\section*{Setting up: two spin-polarised atoms}

I want the elastic cross section of two identical atoms in the same internal state, and its form as the collision energy goes to zero. The case I keep in mind is spin-polarised $^{40}$K at 20 $\mu$K. A neutral $^{40}$K atom holds 19 protons, 21 neutrons and 19 electrons. That is 59 spin-$\tfrac12$ constituents, an odd number, so exchanging two such atoms multiplies the state by $-1$.

Conventions first. Each atom has mass $m$, the reduced mass is $\mu=m/2$, the relative coordinate is $\mathbf r=\mathbf r_1-\mathbf r_2$, and the relative wave vector is $\mathbf k$. Then
\begin{equation}
E=\frac{\hbar^2k^2}{2\mu}=\frac{\hbar^2k^2}{m},\qquad v=\frac{\hbar k}{\mu}=\frac{2\hbar k}{m}.
\end{equation}
The interaction is a real central potential $V(r)$, bounded, zero for $r>b$, which leaves the internal states alone. I write $U=2\mu V/\hbar^2$.

Both atoms are in the internal state $\chi$, so the internal factor $\chi\chi$ is symmetric and the whole exchange sign falls on the orbital part. Exchange leaves the centre of mass in place and sends $\mathbf r$ to $-\mathbf r$. Hence
\begin{equation}
\psi(-\mathbf r)=\eta\,\psi(\mathbf r),\qquad \eta=+1\ \text{(bosons)},\quad \eta=-1\ \text{(fermions)}.
\end{equation}

The cross section needs a counting convention. I put one normalised pair in a large box of volume $L^3$ and call its rate of scattering events $\Gamma$. Then
\begin{equation}
\sigma=\frac{\Gamma L^3}{v}.
\end{equation}
One event is counted once, although it sends out two atoms.

With $\delta_l$ the phase shift of the $l$th partial wave, the claim is
\begin{equation}
\sigma=\frac{8\pi}{k^2}\sum_{l}(2l+1)\sin^2\delta_l,
\qquad
l\ \text{even for bosons, odd for fermions},
\end{equation}
and, with lengths $a$ and $a_1$ defined by $\tan\delta_0\simeq-ka$ and $\tan\delta_1\simeq-(ka_1)^3$ for $k\to0$,
\begin{equation}
\sigma\to8\pi a^2\ \text{(bosons)},\qquad
\frac{\sigma}{k^4}\to24\pi a_1^6\ \text{(fermions)}.
\end{equation}
The length $a_1$ is the real cube root of $a_1^3$ and may have either sign.

\section*{Route A: radial waves and outgoing flux}

\subsection*{Parity selection}

I symmetrise the incident wave before anything scatters:
\begin{equation}
\psi_{\rm in}=\frac{1}{L^{3/2}}\,\frac{e^{ikz}+\eta e^{-ikz}}{\sqrt2}.
\end{equation}
For $k\ne0$ the cross terms integrate to zero in the large box, so this is normalised. The plane wave has the expansion
\begin{equation}
e^{ikz}=\sum_{l=0}^{\infty}(2l+1)\,i^l j_l(kr)P_l(\cos\theta).
\end{equation}
Reversing $z$ changes $P_l(\cos\theta)$ to $(-1)^lP_l(\cos\theta)$. The $l$th term of $\psi_{\rm in}$ therefore carries the weight
\begin{equation}
w_l=\frac{1+\eta(-1)^l}{\sqrt2},
\end{equation}
which is $\sqrt2$ when $(-1)^l=\eta$ and zero otherwise. Since $V$ is central, it does not mix different $l$. A wave absent from $\psi_{\rm in}$ stays absent, and this is the selection rule.

For each surviving $l$ let $R_l$ be the regular solution of the radial equation
\begin{equation}
\frac{1}{r}\frac{d^2}{dr^2}(rR_l)+\left[k^2-U(r)-\frac{l(l+1)}{r^2}\right]R_l=0,
\end{equation}
scaled so that $R_l\to\sin(kr-l\pi/2+\delta_l)/(kr)$ at large $r$. The free wave has the same form with $\delta_l=0$. I set $\varphi=kr-l\pi/2$ and multiply $R_l$ by $e^{i\delta_l}$, which makes its incoming part equal to that of the free wave. The difference is purely outgoing:
\begin{equation}
e^{i\delta_l}\sin(\varphi+\delta_l)-\sin\varphi
=\frac{e^{2i\delta_l}-1}{2i}\,e^{i\varphi}
=e^{i\delta_l}\sin\delta_l\,e^{i\varphi}.
\end{equation}
The factor $i^l$ of the expansion cancels $e^{-il\pi/2}$, so the scattered wave is
\begin{equation}
\psi_{\rm sc}\to\frac{1}{L^{3/2}}\frac{e^{ikr}}{r}F(\theta),\qquad
F=\frac1k\sum_l w_l(2l+1)e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta).
\end{equation}

Its radial current density is $v|F|^2/(L^3r^2)$. Integrating over the full sphere of $\mathbf r$ gives the event rate, because $\psi$ is normalised over all $\mathbf r$. With $\int P_lP_{l'}\,d\Omega=4\pi\delta_{ll'}/(2l+1)$ I find
\begin{equation}
\sigma=\int|F|^2d\Omega=\frac{4\pi}{k^2}\sum_l w_l^2(2l+1)\sin^2\delta_l .
\end{equation}
Putting $w_l^2=2$ for the allowed waves gives the factor $8\pi$.

The same answer can be read with the amplitude $f(\theta)$ of distinguishable particles. There $\sqrt2F(\theta)=f(\theta)+\eta f(\pi-\theta)$, so
\begin{equation}
\sigma=\frac12\int_{4\pi}|f(\theta)+\eta f(\pi-\theta)|^2d\Omega .
\end{equation}
The integrand is unchanged by $\theta\to\pi-\theta$. The factor $\tfrac12$ with the full sphere is thus equivalent to integrating over one hemisphere.

\subsection*{Threshold}

Outside the potential the radial wave is
\begin{equation}
R_l=\cos\delta_l\,j_l(kr)-\sin\delta_l\,y_l(kr).
\end{equation}
I let the inner solution supply $\beta_l=bR_l'(b)/R_l(b)$. With $x=kb$, continuity at $r=b$ gives
\begin{equation}
\tan\delta_l=\frac{x j_l'(x)-\beta_lj_l(x)}{x y_l'(x)-\beta_ly_l(x)} .
\end{equation}
The radial equation contains the energy through $k^2$, so $\beta_l$ goes continuously to its zero-energy value. For small $x$,
\begin{equation}
j_l\simeq\frac{x^l}{(2l+1)!!},\qquad y_l\simeq-\frac{(2l-1)!!}{x^{l+1}},\qquad (-1)!!=1 .
\end{equation}
The numerator becomes $(l-\beta_l)x^l/(2l+1)!!$ and the denominator $(l+1+\beta_l)(2l-1)!!/x^{l+1}$. Therefore
\begin{equation}
\tan\delta_l\simeq\frac{l-\beta_l}{l+1+\beta_l}\;\frac{(kb)^{2l+1}}{(2l+1)!!\,(2l-1)!!},
\end{equation}
provided $\beta_l(0)\neq-(l+1)$. If $R_l$ has a node at $b$, the first fraction is replaced by its limit $-1$.

For the two lowest waves I read off
\begin{equation}
a=b\,\frac{\beta_0}{1+\beta_0},\qquad
a_1^3=\frac{b^3}{3}\,\frac{\beta_1-1}{\beta_1+2}.
\end{equation}
The contribution of wave $l$ to $\sigma$ scales as $k^{2(2l+1)-2}=k^{4l}$. Taking the limit term by term, bosons keep $l=0$ and fermions keep $l=1$:
\begin{equation}
\frac{8\pi}{k^2}(ka)^2=8\pi a^2,\qquad
\frac{8\pi}{k^2}\,3\,(ka_1)^6=24\pi k^4a_1^6 .
\end{equation}
That completes the first route.

\section*{Route B: transition rates and the low-energy operator}

Now I start again without radial functions. Parity enters through transition amplitudes, the phases through unitarity, and the threshold law through an integral equation on the ball $r<b$.

\subsection*{Counting pair states}

The initial pair state with zero total momentum is
\begin{equation}
|i\rangle=\frac{|\mathbf k,-\mathbf k\rangle+\eta|-\mathbf k,\mathbf k\rangle}{\sqrt2},
\end{equation}
and the final state $|f\rangle$ has the same form with $\mathbf k'$. Let $t(\mathbf k',\mathbf k)/L^3$ be the matrix element of the transition operator $T$ between unsymmetrised relative plane waves. Four terms appear in $\langle f|T|i\rangle$. Parity invariance makes them equal in pairs, and the two factors $1/\sqrt2$ leave
\begin{equation}
\langle f|T|i\rangle=\frac{t(\mathbf k',\mathbf k)+\eta\,t(-\mathbf k',\mathbf k)}{L^3}.
\end{equation}

The vectors $\mathbf k'$ and $-\mathbf k'$ label the same final state. A sum over distinct states is thus half the sum over all $\mathbf k'$. The transition rate formula with the full $T$ gives
\begin{equation}
\Gamma=\frac12\,\frac{2\pi}{\hbar}\,\frac1{L^3}\int\frac{d^3k'}{(2\pi)^3}
|t(\mathbf k',\mathbf k)+\eta t(-\mathbf k',\mathbf k)|^2\,
\delta\!\left(\frac{\hbar^2k'^2}{2\mu}-E\right).
\end{equation}
The radial integral over the delta function yields $\mu k/\hbar^2$. Dividing by $v/L^3$ and setting $f=-\mu t/(2\pi\hbar^2)$, I get
\begin{equation}
\sigma=\frac12\int|F_\eta|^2d\Omega',\qquad
F_\eta=f(\mathbf k',\mathbf k)+\eta f(-\mathbf k',\mathbf k).
\end{equation}

\subsection*{Phases from unitarity}

Let $G$ be the free resolvent with outgoing waves, so that $T=V(1+GT)$. Since $V$ is Hermitian, $T^\dagger=(1+T^\dagger G^\dagger)V$. I evaluate $(1+T^\dagger G^\dagger)V(1+GT)$ in two ways:
\begin{equation}
(1+T^\dagger G^\dagger)T=T^\dagger(1+GT)
\quad\Rightarrow\quad
T-T^\dagger=T^\dagger(G-G^\dagger)T .
\end{equation}
Here $G-G^\dagger=-2\pi i\,\delta(E-H_0)$, with $H_0$ the free Hamiltonian.

Rotational invariance lets me write, on the energy shell,
\begin{equation}
f(\mathbf k',\mathbf k)=\sum_l(2l+1)f_lP_l(\cos\theta).
\end{equation}
The angular integral over the intermediate direction $\hat{\mathbf q}$ is
\begin{equation}
\int P_l(\hat{\mathbf k}'\!\cdot\hat{\mathbf q})P_{l'}(\hat{\mathbf q}\cdot\hat{\mathbf k})\,d\Omega_q
=\frac{4\pi}{2l+1}\delta_{ll'}P_l(\hat{\mathbf k}'\!\cdot\hat{\mathbf k}),
\end{equation}
so the operator identity separates into
\begin{equation}
\operatorname{Im}f_l=k|f_l|^2
\quad\Rightarrow\quad
|1+2ikf_l|=1 .
\end{equation}
I write the unimodular number as $e^{2i\delta_l}$, which gives $f_l=e^{i\delta_l}\sin\delta_l/k$.

In $F_\eta$ each $f_l$ is multiplied by $1+\eta(-1)^l$, equal to 2 or 0. Orthogonality of the Legendre polynomials then gives
\begin{equation}
\sigma=\frac12\cdot4\cdot4\pi\sum_l(2l+1)|f_l|^2
=\frac{8\pi}{k^2}\sum_l(2l+1)\sin^2\delta_l,
\end{equation}
with $l$ restricted by $(-1)^l=\eta$. The selection rule and the factor $8\pi$ are recovered.

\subsection*{Threshold from an integral equation}

The scattering state of unsymmetrised particles obeys $\psi=e^{i\mathbf k\cdot\mathbf r}+G_kU\psi$, where $G_k$ has the kernel
\begin{equation}
G_k(\mathbf r,\mathbf r')=-\frac{e^{ik|\mathbf r-\mathbf r'|}}{4\pi|\mathbf r-\mathbf r'|}.
\end{equation}
The product $U\psi$ vanishes outside the ball, so I can work with square-integrable functions on the ball and define
\begin{equation}
T_k=(1-UG_k)^{-1}U,\qquad U\psi=T_k\,e^{i\mathbf k\cdot\mathbf r}.
\end{equation}
With the bilinear form $(g,h)=\int_{r<b}g\,h\,d^3r$ the amplitude is
\begin{equation}
f(\mathbf k',\mathbf k)=-\frac1{4\pi}\left(e^{-i\mathbf k'\cdot\mathbf r},\,T_ke^{i\mathbf k\cdot\mathbf r}\right).
\end{equation}

The kernels satisfy $|G_k-G_0|\le k/(4\pi)$, because $|e^{is}-1|\le|s|$ for real $s$. On a ball of finite volume this makes $G_k\to G_0$ in operator norm. If $1-UG_0$ is invertible, then so is $1-UG_k$ for small $k$, and $T_k\to T_0$ in norm. The operator $T_k$ commutes with parity, so for each statistics I need invertibility in the matching parity sector.

For fermions the difference $f(\mathbf k',\mathbf k)-f(-\mathbf k',\mathbf k)$ turns the left exponential into $-2i\sin(\mathbf k'\!\cdot\mathbf r)$. Parity then selects $i\sin(\mathbf k\cdot\mathbf r)$ on the right:
\begin{equation}
F_-=-\frac1{2\pi}\bigl(\sin(\mathbf k'\!\cdot\mathbf r),\,T_k\sin(\mathbf k\cdot\mathbf r)\bigr).
\end{equation}
Each sine is its linear term plus a remainder of order $(kb)^3$, whatever the directions. Rotational invariance gives $(r_i,T_0r_j)=\delta_{ij}\tau/3$ with $\tau=\sum_j(r_j,T_0r_j)$. Hence, uniformly in angle,
\begin{equation}
\frac{F_-}{k^2}\to-\frac{\tau}{6\pi}\cos\theta .
\end{equation}

To name this constant I project on $P_1$. The $l=1$ part of $F_-$ is $6f_1\cos\theta$, so $f_1/k^2\to-\tau/(36\pi)$. From $f_1=e^{i\delta_1}\sin\delta_1/k$ follows
\begin{equation}
\tan\delta_1=\frac{kf_1}{1+ikf_1}\simeq kf_1,
\qquad\text{so}\qquad a_1^3=\frac{\tau}{36\pi}.
\end{equation}
The limit of the cross section is now a single angular integral:
\begin{equation}
\frac{\sigma}{k^4}\to\frac12\int\left(6a_1^3\cos\theta\right)^2d\Omega
=18a_1^6\cdot\frac{4\pi}{3}=24\pi a_1^6 .
\end{equation}

For bosons the sines become cosines, each with limit 1:
\begin{equation}
F_+\to-\frac1{2\pi}(1,T_01)=-2a,\qquad a=\frac{(1,T_01)}{4\pi},
\end{equation}
and $\sigma\to\tfrac12\cdot4\pi\cdot4a^2=8\pi a^2$. The identification of $a$ is the same step as before, with $f_0\to-a$ and $\tan\delta_0\simeq kf_0$. Because the angular limits are uniform, the total cross section is obtained without exchanging a limit with the sum over $l$.

\section*{One potential through both routes}

The two expressions for $a_1^3$ look unrelated, so I compare them on a square well, $U=-\kappa^2$ for $r<b$. I write $s=\kappa b$ and require $j_0(s)\ne0$.

In Route A the inner zero-energy wave is $j_1(\kappa r)$. The Bessel recurrences give $\beta_1+2=s\,j_0(s)/j_1(s)$ and $\beta_1-1=-s\,j_2(s)/j_1(s)$, so
\begin{equation}
a_1^3=-\frac{b^3}{3}\,\frac{j_2(s)}{j_0(s)} .
\end{equation}

In Route B, $T_0r_j=U\psi_j$, where $\psi_j$ is the zero-energy solution that approaches $r_j$ far away. Its radial factor is $A\,j_1(\kappa r)$ inside and $r-C/r^2$ outside. Matching value and slope at $b$ and eliminating $C$ gives $A=3b/[s\,j_0(s)]$. Then
\begin{equation}
a_1^3=\frac{\tau}{36\pi}=\frac19\int_0^b r^3\,U\,A\,j_1(\kappa r)\,dr
=-\frac{\kappa Ab^3}{9}\,j_2(s)=-\frac{b^3}{3}\,\frac{j_2(s)}{j_0(s)} .
\end{equation}
The third step uses $\int x^3j_1\,dx=x^3j_2$. The routes agree in sign and in factor.

\section*{Numbers for a model of the potassium gas}

I take atoms of mass 40 amu interacting through this square well, with an assumed range $b=$ 5 nm and an assumed strength $s=$ 2.5. The results below belong to this model. The formula gives $a_1=$ −3.56 nm.

I set the collision energy to $k_BT$ and call the corresponding wave number $k_T=\sqrt{mk_BT}/\hbar$. At 20 $\mu$K this gives $k_Tb=$ 0.203, and the threshold form gives
\begin{equation}
24\pi k_T^4a_1^6=0.420\ \text{nm}^2 .
\end{equation}
For the same well I also evaluate the full matching formula, with
\begin{equation}
\beta_l=qb\,\frac{j_l'(qb)}{j_l(qb)},\qquad q^2=\kappa^2+k_T^2 .
\end{equation}
The $l=1$ term of the cross section is then 0.434 nm$^2$, which is 1.03 times the threshold value.

How far up in collision energy can the threshold form be trusted? The plot compares it with the full $l=1$ term for the same well, with $b=$ 5 nm and $s=$ 2.5 held fixed, and with the bound $24\pi/k^2$ set by $\sin^2\delta_1\le1$. The full term first rises above the $k^4$ law, then bends over beneath the bound, while the threshold form runs on through it.

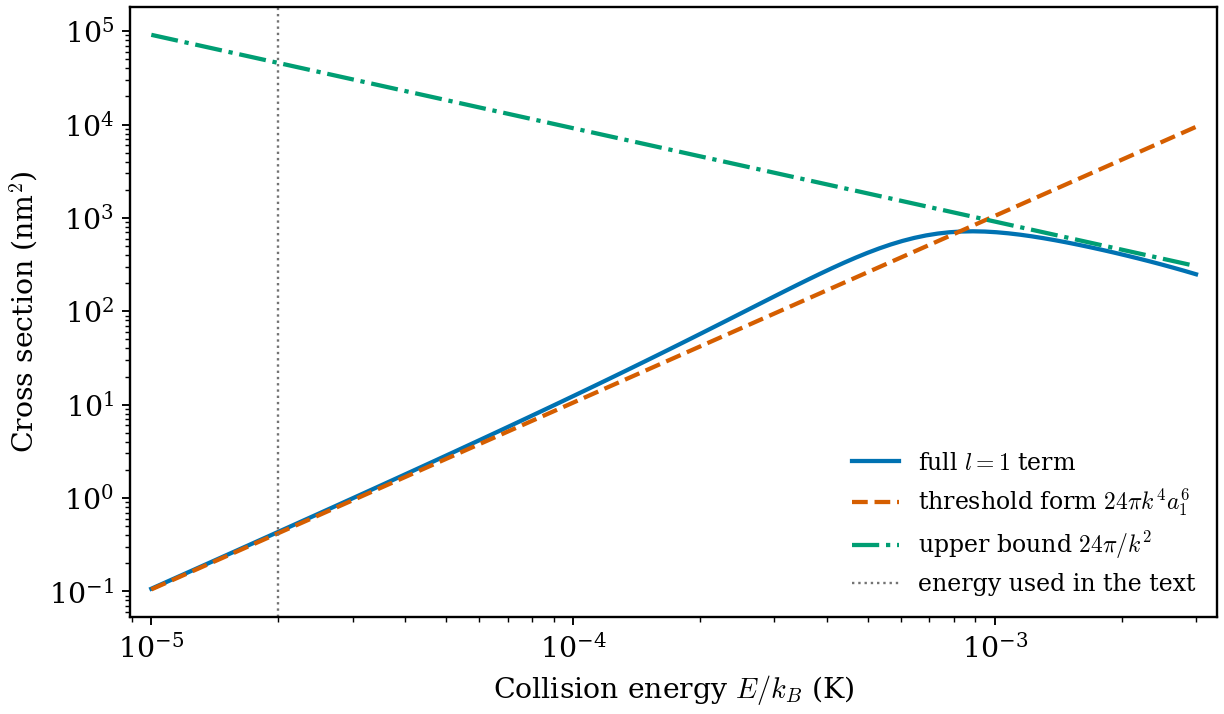

A gas adds an average over collision energies. I assume a Maxwell distribution at temperature $T$, in which the relative wave number has weight $k^2e^{-k^2/k_T^2}$. Using the threshold form throughout the average, I need
\begin{equation}
\langle k^5\rangle=\frac{\int_0^\infty k^7e^{-k^2/k_T^2}dk}{\int_0^\infty k^2e^{-k^2/k_T^2}dk}
=\frac{12}{\sqrt\pi}\,k_T^5 .
\end{equation}
With $v=2\hbar k/m$ this yields
\begin{equation}
\langle\sigma v\rangle=24\pi a_1^6\,\frac{2\hbar}{m}\,\langle k^5\rangle
=576\sqrt\pi\,\frac{\hbar}{m}\,a_1^6k_T^5 .
\end{equation}
Since $k_T^2\propto T$, the rate falls as $T^{5/2}$ on cooling at fixed density.

A gas of density $n$ has $n^2/2$ pairs per unit volume, up to the factor $1-1/N$ for $N$ atoms, which I set to 1. The event rate per volume is $\tfrac12n^2\langle\sigma v\rangle$. Each event involves two atoms, so one atom collides at the rate $n\langle\sigma v\rangle$. At a chosen density of 10¹³ cm$^{-3}$ the model gives 3.67 collisions per second for each atom.

\section*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The two atoms are in the same internal state, and the collision leaves that state unchanged.
\item The potential is real, central and bounded, and it vanishes beyond $b$.
\item One event of a pair is counted once, and $\sigma=\Gamma L^3/v$.
\end{itemize}

Route A assumes in addition:
\begin{itemize}
\item The rate of events is the flux of the outgoing spherical wave.
\item There is no zero-energy resonance in the waves used, $\beta_l(0)\ne-(l+1)$.
\item The limit $k\to0$ may be taken term by term in the sum over $l$.
\end{itemize}

Route B assumes in addition:
\begin{itemize}
\item The transition rate formula holds with the full operator $T$ in the limit of a large box.
\item The operator $1-UG_0$ is invertible in the parity sector of the pair.
\end{itemize}

The two resonance conditions are related. The operator $UG_0$ is compact on the ball, so a failure of invertibility means a non-zero $\phi=UG_0\phi$. The function $G_0\phi$ then solves the zero-energy equation and decays at large $r$. In wave $l$ it decays as $r^{-l-1}$ outside the potential, and its logarithmic derivative at $b$ is exactly $\beta_l=-(l+1)$. Route B excludes this for every $l$ of the allowed parity, and in return its uniform limit proves the term-by-term step that Route A takes as a premise.